Spitzer–Härm correction to the Brooks–Herring mobility: comments in the margin

Conventions. Electrons of charge −e and density n occupy one isotropic parabolic band of mass m. They are classical, with Maxwellian f₀, and move among fixed ions of density N_i and charge number Z_i. SI units are used, and ε is the full static permittivity. A weak uniform field E points along z. Phonons are left out. Write

v_T = √(2kT/m), c = v/v_T, x = c², S = Σ N_i Z_i², Z_eff = S/n.

One constant Coulomb factor L serves electron–ion and electron–electron collisions.

COMMENT 1, to the words "Lorentz mobility"

Problem. Find the mobility μ_L for ion scattering alone, and a formula for the mobility that remains usable once electrons collide with each other.

Solution. With L held constant, the Brooks–Herring momentum relaxation rate is

ν(v) = A S/v³, A = e⁴L/(8πε²m²).

Let τ_T = 1/ν(v_T), so that ν = x^(−3/2)/τ_T. Write the distribution as f = f₀(1 + φ) with

φ = −(eE v_T τ_T/kT) c_z g(x).

To first order in E the steady Boltzmann equation reads (eE v_z/kT) f₀ = C[φ], where C is the collision term. For ions alone C = −ν f₀ φ, which gives g = x^(3/2).

The drift velocity is the Maxwellian average of v_z φ. Replacing c_z² by x/3 under the angular average gives, for every g,

μ = (eτ_T/m) · 4/(3√π) · ∫₀^∞ x^(3/2) e^(−x) g dx.

For g = x^(3/2) the integral is Γ(4) = 6, hence

μ_L = (8/√π) eτ_T/m.

Dividing the two results removes the common prefactor eτ_T/m:

r = μ/μ_L = (1/6) ∫₀^∞ x^(3/2) e^(−x) g dx.

The integrand x³e^(−x) of μ_L has its maximum at x = 3. This fixes the convention for the constant: L is the Brooks–Herring factor at the energy 3kT.

COMMENT 2, to the words "expand in Sonine polynomials"

Problem. Turn the Boltzmann equation into linear equations for the coefficients of g = a₀S₀ + a₁S₁, where S₀ = 1 and S₁ = 5/2 − x. Find the ion part of the matrix and the one-term mobility.

Solution. Multiply the equation by c_z S_j, integrate over velocity and divide by the common factor. The result is

Σ_k M_jk a_k = b_j, b_j = ∫₀^∞ x^(3/2) e^(−x) S_j dx.

The two polynomials are orthogonal with weight x^(3/2)e^(−x), so b₀ = Γ(5/2) = 3√π/4 and b₁ = 0. The field drives the first equation alone.

In the ion part the rate x^(−3/2) cancels the factor x^(3/2) of the weight:

M_jk(ions) = ∫₀^∞ e^(−x) S_j S_k dx.

Its elements are

M₀₀ = 1
M₀₁ = 5/2 − 1 = 3/2
M₁₁ = 25/4 − 5 + 2 = 13/4.

Since b₁ = 0, the formula of Comment 1 becomes r = √π a₀/8. Keeping S₀ alone gives a₀ = 3√π/4 and

r = 3π/32 = 0.295.

This is the mobility of a rigidly displaced Maxwellian.

COMMENT 3, to the words "electron–electron collisions add √2/Z_eff"

Problem. Show that electron–electron collisions change one element of the 2 × 2 matrix, and calculate the change.

Solution. Take the linearised Landau operator. With w = v − v′ and summation over repeated indices,

C_ee[φ] = (A/2) ∂/∂v_i ∫ d³v′ f₀f₀′ (δ_ij − w_i w_j/w²)/w · (∂φ/∂v_j − ∂φ′/∂v′_j).

The prefactor agrees with Comment 1. For fixed scatterers of weight S the operator reduces to AS/(2v³) times the angular Laplacian, whose eigenvalue on a function c_z g(x) is −2. This returns the rate AS/v³.

Multiply by −ψ, integrate by parts and symmetrise in the two electrons. Let u = c − c′, let P project perpendicular to u, and let D_φ = ∇φ(c) − ∇φ(c′) with gradients in c. Then

−∫ψ C_ee[φ] d³v = (A n²/4v_T³) ⟨D_ψ·P·D_φ/u⟩,

where the brackets average over two Maxwellian electrons. For ψ = c_z S_j and φ = c_z S_k the ion term in the same normalisation is

(A n S/v_T³) · 2/(3√π) · ∫₀^∞ e^(−x) S_j S_k dx.

The quotient of prefactors gives

M_jk(ee) = (1/Z_eff) (3√π/8) ⟨D_j·P·D_k/u⟩.

For S₀ the gradient is the constant unit vector ẑ, so D₀ = 0. Momentum conservation thereby removes M₀₀(ee) and M₀₁(ee).

For S₁ put c = G + u/2 and c′ = G − u/2. The part of D₁ perpendicular to u is

P D₁ = −2[(G·u) Pẑ + u_z PG].

Sum its square over the three possible field directions. The cross term vanishes because Pu = 0, leaving

4[2(G·u)² + u²|PG|²].

Averaging over the directions of G turns this into 16G²u²/3. One field direction carries a third of it, so

⟨D₁·P·D₁/u⟩ = (16/9) ⟨G²⟩⟨u⟩.

The pair distribution is proportional to exp(−2G² − u²/2). It gives ⟨G²⟩ = 3/4 and ⟨u⟩ = 2√(2/π). Therefore

M₁₁(ee) = (1/Z_eff)(3√π/8)(16/9)(3/4) · 2√(2/π) = √2/Z_eff.

COMMENT 4, to the words "solving the two equations"

Problem. Find r in the two-term approximation and its limits in Z_eff. Explain how collisions that conserve momentum can lower the mobility.

Solution. The second equation, (3/2)a₀ + (13/4 + √2/Z_eff)a₁ = 0, gives

a₁ = −(3/2)a₀/(13/4 + √2/Z_eff).

Insert this in a₀ + (3/2)a₁ = 3√π/4 and use r = √π a₀/8:

r₂ = (3π/32) / [1 − (9/4)/(13/4 + √2/Z_eff)].

At Z_eff = 1 this is 0.569.

For Z_eff → 0 the coefficient a₁ vanishes and r₂ → 3π/32. For Z_eff → ∞ the formula tends to 39π/128 = 0.957. The deficit from 1 belongs to the truncation: a straight line in x stands in for g = x^(3/2).

Most of the rise of r₂ between these limits lies within one decade of Z_eff on either side of Z_eff = 1. The plot shows the two-term formula against Z_eff on a logarithmic axis, with the limits 3π/32 and 39π/128 as horizontal lines.

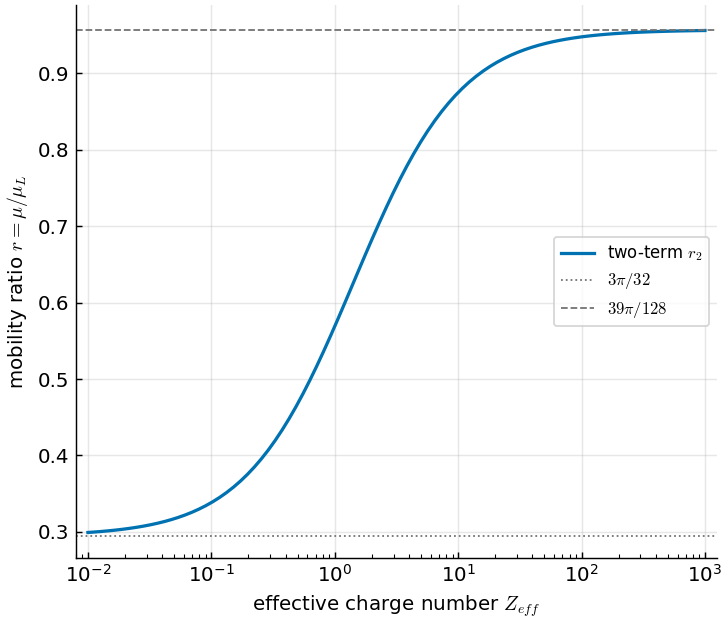

The first limit shows the mechanism. Without electron–electron collisions g grows as x^(3/2), so fast electrons carry a large share of the current. Mutual collisions drive g towards a constant. They shift momentum to slower electrons, from which the ions remove it at the higher rate x^(−3/2)/τ_T. The total momentum is unchanged by the exchange itself, but its loss to the ions is faster.

COMMENT 5, to the words "converges from below"

Problem. Show that each finite expansion gives a lower bound on the full r, that r ≤ 1, and that the full r tends to 1 for Z_eff → ∞. Then improve the bound at Z_eff = 1.

Solution. Let [h, g] be the symmetric form whose matrix is M, ions and electrons together, and let B(h) = ∫₀^∞ x^(3/2)e^(−x)h dx. The full solution g obeys [h, g] = B(h) for every h, so 6r = B(g) = [g, g]. For any trial function h,

2B(h) − [h, h] = [g, g] − [g − h, g − h] ≤ 6r,

because both collision parts of the form are non-negative. The maximum of the left side over the span of a finite set is bᵀM⁻¹b, the value that the moment equations deliver. Hence bᵀM⁻¹b/6 is a lower bound on r.

Dropping the non-negative electron–electron part does not lower the left side for any h. Its maximum then is the ion-only value 6, so r ≤ 1. Conversely, h = x^(3/2) gives r ≥ 1 − K/Z_eff with a finite constant K, since its gradients grow as powers and 1/u is integrable in three dimensions. The full solution therefore tends to 1 for Z_eff → ∞.

A convenient larger set is g_s = e^(−sx). Put p = 1 + s + t, q = (1 + s)(1 + t) and σ = 2 + s + t. The ion element is 1/p, and b_s = Γ(5/2)(1 + s)^(−5/2).

For the electron–electron element, use ∇(c_z g_s) = e^(−sx)(ẑ − 2s c_z c) and sum over field directions. Before symmetrisation there is an own term, with both gradients taken at c, minus a cross term, with one at c and one at c′. The Gaussian exponent has the form αc² + βc′², where α + β = σ in both terms. The product αβ is p in the own term and q in the cross term.

With C = (αc + βc′)/σ the exponent separates into σC² + (αβ/σ)u². The averages needed are

⟨|PC|²⟩ = 1/σ, ⟨C²|PC|²⟩ = 5/(2σ²), ⟨u²⟩ = σ/(αβ),

the last one including the weight 1/u. The terms become

own: [4/σ + st(10 + 4/p)/σ²]/p
cross: [4/σ + 6st/σ²]/q.

Half their difference, divided by √σ, is Z_eff times the element. Using q − p = st and σ = p + 1,

M_st(ee) = (1/Z_eff) st σ^(−5/2) [5/p + 2/p² + 2/(pq) − 1/q].

The coefficient of st at s = t = 0 is 8/2^(5/2) = √2, in agreement with Comment 3.

Take seven functions, s = (k − 2)/6 with k = 0, …, 6. At Z_eff = 1 they give r ≥ 0.5817, above the two-term value 0.5690.

COMMENT 6, to the words "for a compensated sample"

Problem. Apply the result to a model of compensated n-Ge at 300 K with N_D = 10¹⁶ cm⁻³ and N_A/N_D = 0.5. All impurities are singly ionised and holes are absent. The static dielectric constant is 16.2 (300 K, compiled value, Ioffe Institute). The single isotropic band has an assumed mass of 0.2 free-electron masses.

Solution. Neutrality gives n = N_D − N_A, while donors and acceptors both scatter. The square of the charge number removes the sign, so S = N_D + N_A and

Z_eff = (1 + N_A/N_D)/(1 − N_A/N_D) = 3.

Compensation thus strengthens ion scattering relative to electron–electron scattering. The two-term formula gives

r₂ = 0.7449,

and the seven functions of Comment 5 give r ≥ 0.7455. Within the premises used, r depends on Z_eff alone, so the assumed mass does not enter it.

The mass does enter μ_L. The screening length and the Coulomb factor at energy 3kT are

λ = √(εkT/(e²n)) = 68.0 nm
b = 8m(3kT)λ²/ħ² = 7540
L = ln(1 + b) − b/(1 + b) = 7.93.

With S = N_D + N_A in τ_T, Comment 1 gives

μ_L = 8.43 × 10⁴ cm²/(V s),

and the corrected mobility is

μ = r₂ μ_L = 6.28 × 10⁴ cm²/(V s).

Both mobilities are those of the model, with phonons left out. The density is 0.00223 of the band's effective density of states N_c = 2(mkT/(2πħ²))^(3/2), consistent with the Maxwellian premise.

Using the uncompensated value of r₂, at Z_eff = 1, would multiply this mobility by 0.764. The ion density in μ_L and the ratio Z_eff in r₂ therefore both have to carry the compensation.